# When did the nuclei form?

Metal is deposited on an electrode from hemispherical nuclei fed by diffusion. In the model drawn here, each nucleus drains a growing disc-shaped zone of the surface. The total current is that of a flat electrode, which falls as $t^{-1/2}$, times the fraction $S$ of the surface covered by zones, with overlaps counted once. The nuclei either all appear at $t=0$, at random places or on a square lattice, or keep appearing at random places at a constant rate. Each curve is scaled by its own peak current $I_m$ and peak time $t_m$.

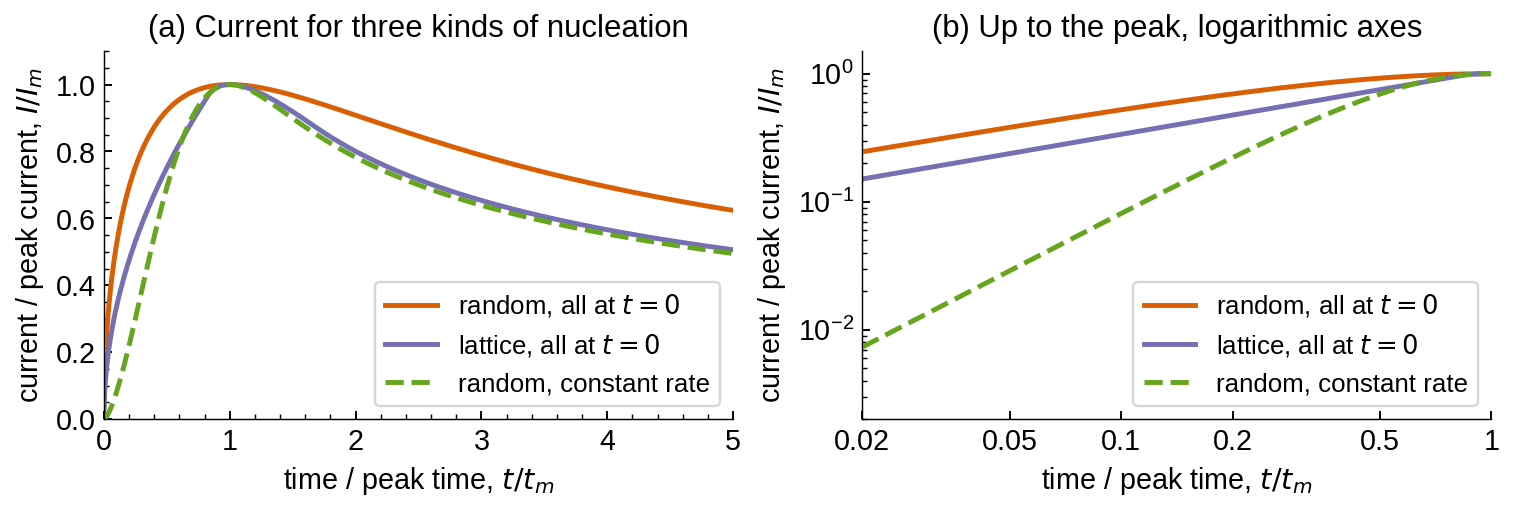

## Reading the two sides of the peak

**1. A record starts at the peak and follows the lower pair of curves in panel (a). What does it leave undecided?**

Both the timing and the placement of the nuclei. An ordered array born at once and a random population born gradually stay within about 0.02 of each other. An error of a few percent in $I_m$, which rescales the whole record, would be enough to confuse them.

**2. Why do two such different histories share a tail?**

Once the zones cover everything, $S=1$ and $I\sqrt t$ is constant. At the peak the same product was smaller by the factor $S_m$, the covered fraction at that moment. Hence, late in the record,

$$S_m=\frac{1}{(I/I_m)\sqrt{t/t_m}}.$$

At the right edge of panel (a), the lower pair lies near 0.50, so $S_m\approx 1/(0.50\times2.24)\approx0.89$. The same reading on the orange curve gives a markedly smaller coverage.

The late tail therefore carries a single number, the zone coverage at the peak. The lattice reaches a high value because order delays overlap. The gradual population reaches one because new zones keep being added while the old ones grow. The tail records the result and not the route.

**3. Which feature of panel (b) records the timing?**

The slope at the left. Between 0.02 and 0.2 on the time axis, one decade, compare how many decades each curve climbs. The two solid curves run nearly parallel, while the dashed one climbs about three times as far.

An isolated nucleus under diffusion control draws a current proportional to $t^{1/2}$. If all nuclei start together, their sum keeps that power. If their number also grows in proportion to $t$, the sum grows as $t^{3/2}$. Placement has no influence on these powers, because the zones have hardly begun to overlap.

## Planning the measurement

**4. Your transient has the tail of the lower pair. Plan a test between "lattice, all at once" and "random, constant rate" that still works if the nuclei appeared together, but some unknown delay after the clock started.**

Take three currents, at 0.05, 0.1 and 0.2 of the peak time, after subtracting any current that charges the electrode surface. Form ratios to the first one, so that $I_m$ drops out.

Without a delay, the second reading settles the matter: doubling the time multiplies the current by $\sqrt2\approx1.4$ for the lattice and by about $2^{3/2}\approx2.8$ for the constant rate.

A delay $\tau$ spoils this test. With the first reading at $t_1$, the lattice now gives

$$\frac{I(2t_1)}{I(t_1)}=\sqrt{\frac{2t_1-\tau}{t_1-\tau}},$$

which equals $2^{3/2}$ when $\tau=\tfrac67t_1$. That is only about 4% of the peak time, easily missed in panel (a).

The third reading exposes the imitation. With the same delay, the lattice gives

$$\frac{I(4t_1)}{I(t_1)}=\sqrt{\frac{4-6/7}{1-6/7}}=\sqrt{22}\approx4.7.$$

Now read the dashed curve in panel (b) at 0.05 and 0.2 and take the ratio: it is well above 7. So a pair of ratios near 2.8 and 4.7 means a late but common start, whereas 2.8 with the larger value supports continuing nucleation.

The verdict assumes diffusion-controlled growth already at the first reading. If slow discharge at the metal surface still limits the smallest nuclei, the early powers change. To check, repeat the run and, at the first reading, step to a more strongly depositing potential. Once the charging current is subtracted, a diffusion-limited current shows no jump, because every arriving ion was already being discharged. A discharge-limited current jumps. Nuclei born after the step start too small to imitate this.